## Biaxial relaxation of a resist film with one viscous variable

### Premises

I model a resist during post-apply bake as a uniform, isotropic, laterally unbounded film bonded to a rigid silicon wafer. Strains are small, tension is positive, inertia is omitted and the film loses no solvent. The normal is $z$ and the top surface is free, so equilibrium and in-plane symmetry give the stress tensor $\mathrm{diag}(\sigma,\sigma,0)$.

I measure strain from the freely expanded state of the film and write it as $\mathrm{diag}(\varepsilon,\varepsilon,\varepsilon_z)$. The wafer prescribes $\varepsilon$, while $\varepsilon_z$ is free. The volume strain is $\theta=2\varepsilon+\varepsilon_z$, and the deviators of strain and stress are $e_{ij}$ and $S_{ij}$.

The volume response is elastic, with bulk modulus $B$ and mean stress $B\theta$. The shear response is that of a Maxwell element with modulus $G$, relaxation time $\tau$ and viscosity $\eta=G\tau$:

$$S_{ij}=2G\,(e_{ij}-p_{ij}),\qquad \dot p_{ij}=\frac{S_{ij}}{2\eta}.$$

The viscous strain $p_{ij}$ starts at zero, and $B$, $G$ and $\tau$ are positive constants for $t\ge0$. I define the equibiaxial relaxation modulus by $\sigma(t)=M(t)\,\varepsilon_0$ after a strain step $\varepsilon_0$ at $t=0$.

### The smallest model

The mean stress is $2\sigma/3$ and the stress deviator is $(\sigma/3)\,\mathrm{diag}(1,1,-2)$. The viscous strain therefore keeps the form $\mathrm{diag}(p,p,-2p)$, and one internal variable suffices. The material laws become

$$\theta=\frac{2\sigma}{3B},\qquad e_{xx}=\frac{\sigma}{6G}+p,\qquad \dot p=\frac{\sigma}{6\eta}.$$

Inserting the first two into $\varepsilon=\theta/3+e_{xx}$, I get

$$\varepsilon=\frac{2\sigma}{9B}+\frac{\sigma}{6G}+p=\frac{\sigma}{M_0}+p,\qquad M_0=\frac{18BG}{3B+4G}.$$

These equations describe three elements in series: a volume spring $9B/2$, a shear spring $6G$ and a dashpot $6\eta$. Differentiating gives

$$\dot\sigma+\frac{M_0}{6\eta}\,\sigma=M_0\,\dot\varepsilon .$$

A finite stress cannot make $p$ jump, so the step produces $\sigma(0^+)=M_0\varepsilon_0$. Afterwards $\dot\varepsilon=0$, and

$$\boxed{M(t)=\frac{18BG}{3B+4G}\,e^{-t/\tau_b},\qquad \tau_b=\frac{6\eta}{M_0}=\tau\left(1+\frac{4G}{3B}\right).}$$

The normal strain follows from $\theta$:

$$\varepsilon_z(t)=\frac{2\sigma(t)}{3B}-2\varepsilon_0 .$$

### Why the film relaxes more slowly than the shear element

The stored energy per unit volume is

$$U=\frac{B\theta^2}{2}+\frac{S_{ij}S_{ij}}{4G}=\frac{2\sigma^2}{9B}+\frac{\sigma^2}{6G}=\frac{\sigma^2}{M_0},$$

with repeated indices summed. The shear spring holds the fixed fraction

$$f=\frac{M_0}{6G}=\frac{3B}{3B+4G}$$

of it. The dashpot dissipates $S_{ij}\dot p_{ij}=\sigma^2/(3\eta)=2fU/\tau$. No external work is done after the step, because $\varepsilon$ is fixed and the top surface carries no load. Hence $\dot U=-2fU/\tau$, and $|\sigma|\propto\sqrt U$ decays with $\tau_b=\tau/f$. The shear energy sets the rate of dissipation, but the dashpot has to drain both springs. For $B\to\infty$ at fixed $G$ the volume spring stores nothing, so $\tau_b\to\tau$ and $M_0\to6G$.

### Comparison with the general statement

I now allow any linear shear relaxation function $G_r(t)$, keeping $B$ constant and the film unstressed before $t=0$. With the transform $\hat y(s)=s\int_0^\infty y(t)e^{-st}\,dt$, Boltzmann superposition reads $\hat S_{ij}=2\hat G_r\hat e_{ij}$. The same addition of strains then gives

$$\hat M=\left(\frac{2}{9B}+\frac{1}{6\hat G_r}\right)^{-1}=\frac{18B\hat G_r}{3B+4\hat G_r}.$$

For $G_r=Ge^{-t/\tau}$ I have $\hat G_r=Gs\tau/(1+s\tau)$, so

$$\hat M=\frac{18BG\,s\tau}{3B+(3B+4G)s\tau}=M_0\,\frac{s\tau_b}{1+s\tau_b}.$$

This is the transform of $M_0e^{-t/\tau_b}$: the one-variable model reproduces both the amplitude and the single pole. For any $G_r$ with a finite integral, the limit of $\hat M/s$ as $s\to0$ gives

$$\int_0^\infty M\,dt=6\int_0^\infty G_r\,dt,$$

independent of $B$. In my model this is $M_0\tau_b=6\eta$, so a finite $B$ lowers the amplitude and lengthens the decay by the same factor.

The substitution has to be made in the transform. Putting $Ge^{-t/\tau}$ directly into the elastic formula would give

$$M_{\rm sub}(t)=\frac{M_0}{f e^{t/\tau}+1-f}.$$

This has the right initial value and slope. Strict convexity of the exponential gives $fe^{t/\tau}+1-f>e^{ft/\tau}$ for $t>0$, so $M_{\rm sub}$ underestimates the magnitude of the remaining stress.

### Numbers for a bake

I step the temperature from 293 K to 373 K and hold it for 60 s, starting from a stress-free film of thickness $h_0$ = 500 nm. For the model resist I assume $B$ = 3 GPa, $G$ = 1 GPa and $\tau$ = 20 s at the bake temperature, and a linear expansion coefficient $\alpha_f$ = 80 ppm/K. For silicon I take $\alpha_s$ = 2.6 ppm/K (compiled value at 293 K, Kaye and Laby Online) and assume it constant over the step $\Delta T$.

The imposed strain is $\varepsilon_0=-(\alpha_f-\alpha_s)\Delta T$ = −0.619 %. The model gives $M_0$ = 4.15 GPa, $f$ = 0.692 and $\tau_b$ = 28.9 s. The thickness change, including free expansion, is $\Delta h=h_0(\alpha_f\Delta T+\varepsilon_z)$.

| $t$ (s) | $\sigma$ (MPa) | $\Delta h$ (nm) | $M_{\rm sub}\varepsilon_0$ (MPa) |
|---|---|---|---|
| $0^+$ | −25.7 | 6.53 | −25.7 |
| 15 | −15.3 | 7.69 | −14.5 |
| 30 | −9.11 | 8.38 | −7.54 |
| 60 | −3.22 | 9.03 | −1.81 |

At the end of the bake the model film retains 12.5 % of its initial compression, whereas a shear stress at fixed shear strain would retain 4.98 %. The film thickens as it relaxes, because the compressed volume recovers along the one free direction. For $t\to\infty$ the stress and $\theta$ vanish, and $\Delta h$ tends to $h_0(3\alpha_f-2\alpha_s)\Delta T$ = 9.39 nm.

The direct substitution starts tangent to the model curve and then falls below it, while a decay with the shear time $\tau$ is steeper from the outset. I plot the magnitude of the stress during the bake for all three, with $B$ = 3 GPa, $G$ = 1 GPa and $\tau$ = 20 s. From the common value of 25.7 MPa, the model retains 3.22 MPa after 60 s, the substitution 1.81 MPa and the decay at the shear rate 1.28 MPa.

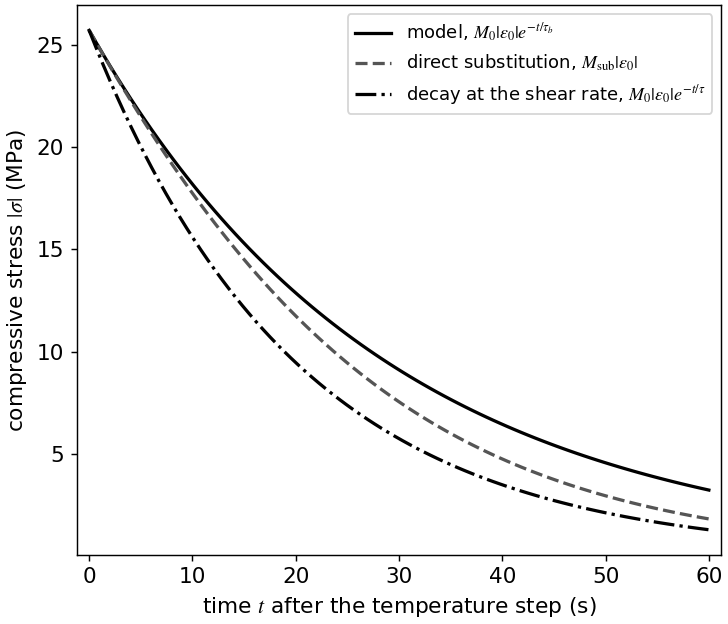

